1. At the device law: what is held fixed.

Take a field-effect transistor with source and body grounded and the gate at a fixed voltage. Let v be the drain voltage and i the conduction current entering the drain. Displacement currents are not counted in i, and no conduction current enters the gate or body. The first premise is that i follows v and a single channel temperature T without delay: i = F(v, T), with F smooth. At a bias point with voltage V > 0, current I > 0 and temperature T₀, define

g = ∂F/∂v at fixed T,   a = ∂F/∂T at fixed v.   (1)

We take g > 0 and allow a either sign. Both derivatives are evaluated at (V, T₀). Calling g isothermal therefore means that the channel is held at its heated temperature T₀, not at the ambient temperature Tₐ.

2. At the thermal impedance: what it relates.

The second premise is that the whole power p = vi becomes heat at once, and that the temperature rise responds to it linearly, causally and with time-independent properties:

T(t) − Tₐ = ∫₀^∞ z(u) p(t − u) du.   (2)

Here z(u) is the rise at a time u after a unit pulse of heat, and it is taken to be absolutely integrable. Sinusoids are written as Re[X₁ exp(jωt)], with j² = −1 and ω = 2πf. Inserting a power of this form in (2) gives the temperature amplitude

T₁ = Z(f) P₁,   Z(f) = ∫₀^∞ z(u) exp(−jωu) du.   (3)

The thermal resistance is Rth = Z(0), taken positive. Constant power in (2) fixes the bias point through the pair

I = F(V, T₀),   T₀ = Tₐ + Rth V I.   (4)

3. At the power: why two terms appear.

Write v = V + δv, i = I + δi and T = T₀ + δT. Multiplying out,

p = VI + I δv + V δi + δv δi.

The third premise is that the signal is small, so that terms of first order in the deviations are kept and higher ones dropped. This removes δv δi, which for two sinusoids of frequency f consists of a constant and a term at 2f. The power amplitude at f is

P₁ = I V₁ + V I₁.   (5)

No factor 1/2 and no complex conjugate enter, because P₁ is the oscillating part of the instantaneous power and not a time average. The term V I₁ makes the heating depend on the very current that is being sought.

4. At the admittance: closing the loop.

The first-order expansion of F, with the definitions (1), is I₁ = g V₁ + a T₁. Substituting (3) and (5),

I₁ = g V₁ + aZ (I V₁ + V I₁).

Collecting I₁ on the left gives (1 − aZV) I₁ = (g + aZI) V₁. The output admittance Y = I₁/V₁ is therefore

Y(f) = (g + aZI)/(1 − aZV).   (6)

This holds under the three premises, at a bias point where transients decay so that a sinusoidal steady state is reached. The term aZI, multiplied by V₁, is the current caused directly by the heating I V₁. The dimensionless product aZV is a loop gain: a current I₁ adds power V I₁, which adds temperature ZV I₁, which adds current aZV I₁.

Subtracting g over the common denominator isolates the thermal part:

Y − g = aZ (I + gV)/(1 − aZV).   (7)

The factor I + gV is ∂p/∂v at fixed temperature, and it is positive. If a = 0, then Y = g at every frequency, however large the steady temperature rise.

5. At the two ends of the spectrum: which slope is which.

By the Riemann–Lebesgue lemma, Z tends to zero as f → ∞, so Y tends to g. At f = 0, equation (6) gives

G₀ = (g + a Rth I)/(1 − a Rth V).   (8)

To identify G₀, differentiate the steady relations (4) along the current–voltage curve:

dI/dV = g + a Rth (I + V dI/dV).

Solving for dI/dV reproduces (8). Thus G₀ is the slope of the static characteristic, along which the temperature changes from point to point. For a < 0 the denominator is positive, and this slope is negative when |a| Rth I > g, although g itself is positive.

6. At the single pole: the algebra of the corner.

Add a fourth premise: the heated region is one node of heat capacity Cth, joined to the ambient through Rth. Its energy balance is

Cth dT/dt = p − (T − Tₐ)/Rth.   (9)

A unit pulse of heat raises T by 1/Cth, and the rise then decays with the time constant τ = Rth Cth. Hence z(u) = exp(−u/τ)/Cth, and (3) gives

Z = Rth/(1 + jωτ).

Put D = 1 − a Rth V. Insert Z in (7) and multiply numerator and denominator by 1 + jωτ:

Y − g = a Rth (I + gV)/(D + jωτ).

Dividing numerator and denominator by D brings this to the form

Y = g − ΔG/(1 + jf/fc),   (10)

with

ΔG = g − G₀ = −a Rth (I + gV)/D,   (11)

fc = (1 − a Rth V)/(2πτ).   (12)

The electrical corner fc is the thermal corner 1/(2πτ) multiplied by D.

7. At the factor D: its meaning and its sign.

The same linearisation in the time domain gives δp = (I + gV) δv + aV δT. Inserting this in (9) and multiplying by Rth,

τ d(δT)/dt = −D δT + Rth (I + gV) δv.   (13)

At fixed drain voltage, a temperature disturbance varies as exp(−Dt/τ). It decays when D > 0, which is the stability condition of comment 4 for this model and is assumed from here on. For a < 0, a warmer channel draws less power, the disturbance decays faster than by conduction alone, and fc lies above the thermal corner. For a > 0, the corner lies below it and falls to zero as a Rth V approaches 1.

For a small voltage step δv at t = 0, the solution of (13) starting from δT = 0 is δT = Rth (I + gV) δv [1 − exp(−Dt/τ)]/D. With δi = g δv + a δT and (11),

δi(t) = [G₀ + ΔG exp(−Dt/τ)] δv.

The current first jumps by g δv and then relaxes to G₀ δv.

8. At the imaginary part: the susceptance that accompanies the step.

With x = f/fc, separating (10) gives

Re Y = g − ΔG/(1 + x²),   Im Y = ΔG x/(1 + x²).   (14)

At x = 1 the real part is midway between G₀ and g. The derivative of x/(1 + x²) is (1 − x²)/(1 + x²)², so the susceptance has its extreme value ΔG/2 at the same frequency.

By (11), ΔG has the sign opposite to a. For a < 0 the conductance rises with frequency and the susceptance is capacitive. Rewriting (10) as Y = G₀ + ΔG jx/(1 + jx) shows G₀ in parallel with a series branch made of a conductance ΔG and a capacitance

Cx = ΔG/(2π fc).

For a > 0 the conductance falls with frequency, and (10) is g in parallel with a series branch made of a conductance |ΔG| and an inductance 1/(2π fc |ΔG|).

9. At the drain termination: whose corner this is.

Feed the drain through a conductance GL ≥ 0 from a constant source adjusted to keep the same bias point. Then δi = −GL δv, and combining this with δi = g δv + a δT gives δv = −a δT/(g + GL). The power deviation is δp = (I − GL V) δv. By (9), a temperature disturbance varies as exp(−λt), with

λ = [1 + a Rth (I − GL V)/(g + GL)]/τ.   (15)

For GL → ∞, λ tends to D/τ, so (12) is the corner for voltage drive. For GL = 0, the case of current drive, λ = (g + a Rth I)/(gτ), which corresponds to the zero of Y. For GL = I/V the power deviation vanishes, and λ is the bare thermal rate 1/τ.

10. At the inverse problem: recovering the thermal quantities.

Equation (6) rearranges to Y − g = aZ (I + VY). For a ≠ 0, therefore,

Z = (Y − g)/[a (I + VY)].

Equation (6) also gives I + VY = (I + gV)/(1 − aZV). At f = 0 this says D = (I + gV)/(I + G₀V), so (12) becomes

τ = (I + gV)/[2π fc (I + G₀V)].   (16)

The bias, the two limiting conductances and the corner determine τ without knowledge of a. They determine Rth through the product a Rth, so a is needed to separate it.

11. At the numbers: a bulk array of narrow fins.

Consider a model array of identical fins in parallel, all at one temperature. Each channel sheds its heat through the neck of the fin beneath it. The neck is taken to store no heat, the bulk substrate is the sink at Tₐ, and there is no other heat path.

The assumed parameters are N = 100 fins, a fin width W = 8 nm, a neck height h = 50 nm, a neck length ℓ = 100 nm along the channel, a neck conductivity κ = 25 W/(m K), and a heat capacity of 10⁻¹⁵ J/K per fin. Fourier's law for N parallel necks gives

Rth = h/(NκWℓ) = 25 K/mW,

and with the total heat capacity, τ = 2.50 ns.

Take V = 0.8 V and Tₐ = 300 K. At the heated bias point each fin is assumed to carry 30 µA, with an isothermal conductance of 4 µS and a temperature coefficient of −0.03 µA/K. The array then has I = 3 mA, g = 400 µS and a = −3 µA/K, and (4) gives T₀ = 360 K. The results that follow are those of this model.

The loop gain at zero frequency is a Rth V = −0.0600, so D = 1.06 and the bias point is stable under voltage drive. Equation (12) places the corner at fc = 67.5 MHz, above the thermal corner of 63.7 MHz. Under current drive, (15) gives instead λ/(2π) = 27.9 MHz.

Equation (8) gives G₀ = 165 µS. The output conductance thus rises by ΔG = 235 µS between the two ends of the spectrum, a factor of 2.42. At fc the admittance has the real part 283 µS and the peak susceptance 117 µS, and the equivalent branch has Cx = 0.554 pF.

Frequency runs along the logarithmic axis of the plot, which shows the two parts of Y from (14) for this array at the fixed bias V = 0.8 V and I = 3 mA. The conductance climbs from the static slope G₀, where the temperature follows the signal, to the isothermal value g, where it no longer can. The capacitive susceptance peaks at fc = 67.5 MHz, where the conductance is halfway up its step, and vanishes toward both ends of the spectrum.

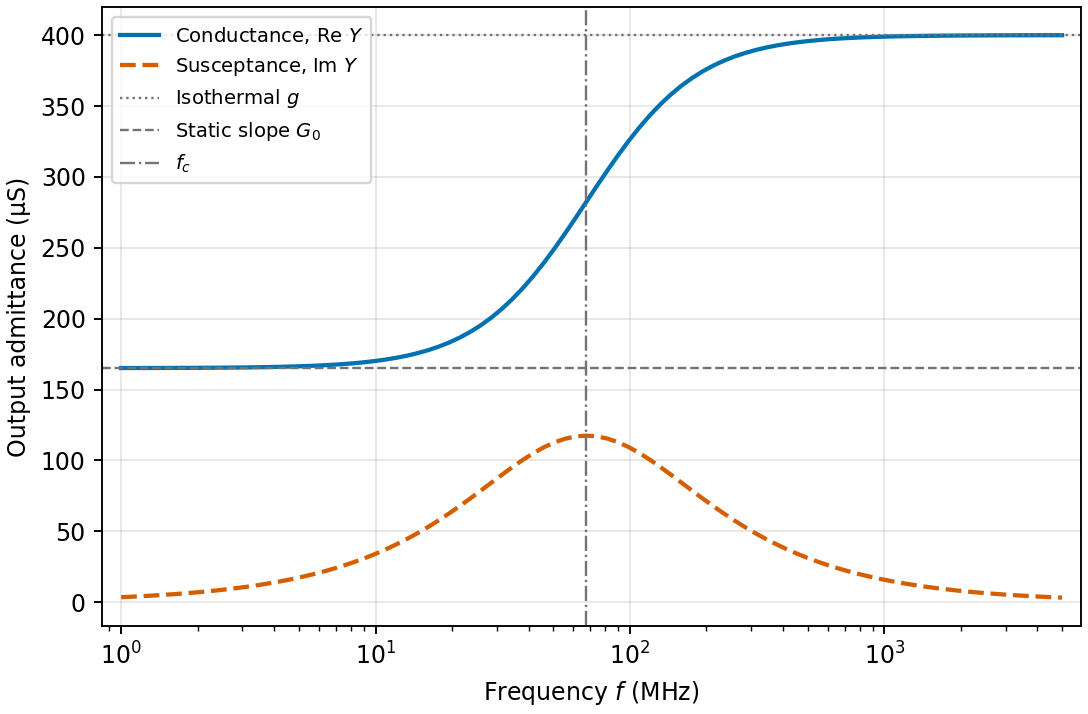

The conductance changes by a larger factor than the corner does, because G₀/g = (1 + a Rth I/g)/D contains the additional ratio a Rth I/g = −0.562, which is I/(gV) = 9.38 times the loop gain. Since I, g, a and Cth are proportional to N while Rth is proportional to 1/N, neither G₀/g nor fc depends on the number of fins. Narrowing the fins with all other per-fin values held fixed raises Rth as 1/W. The static slope then passes through zero at W = |a| I h/(Nκℓg) = 4.50 nm, while the high-frequency conductance remains g.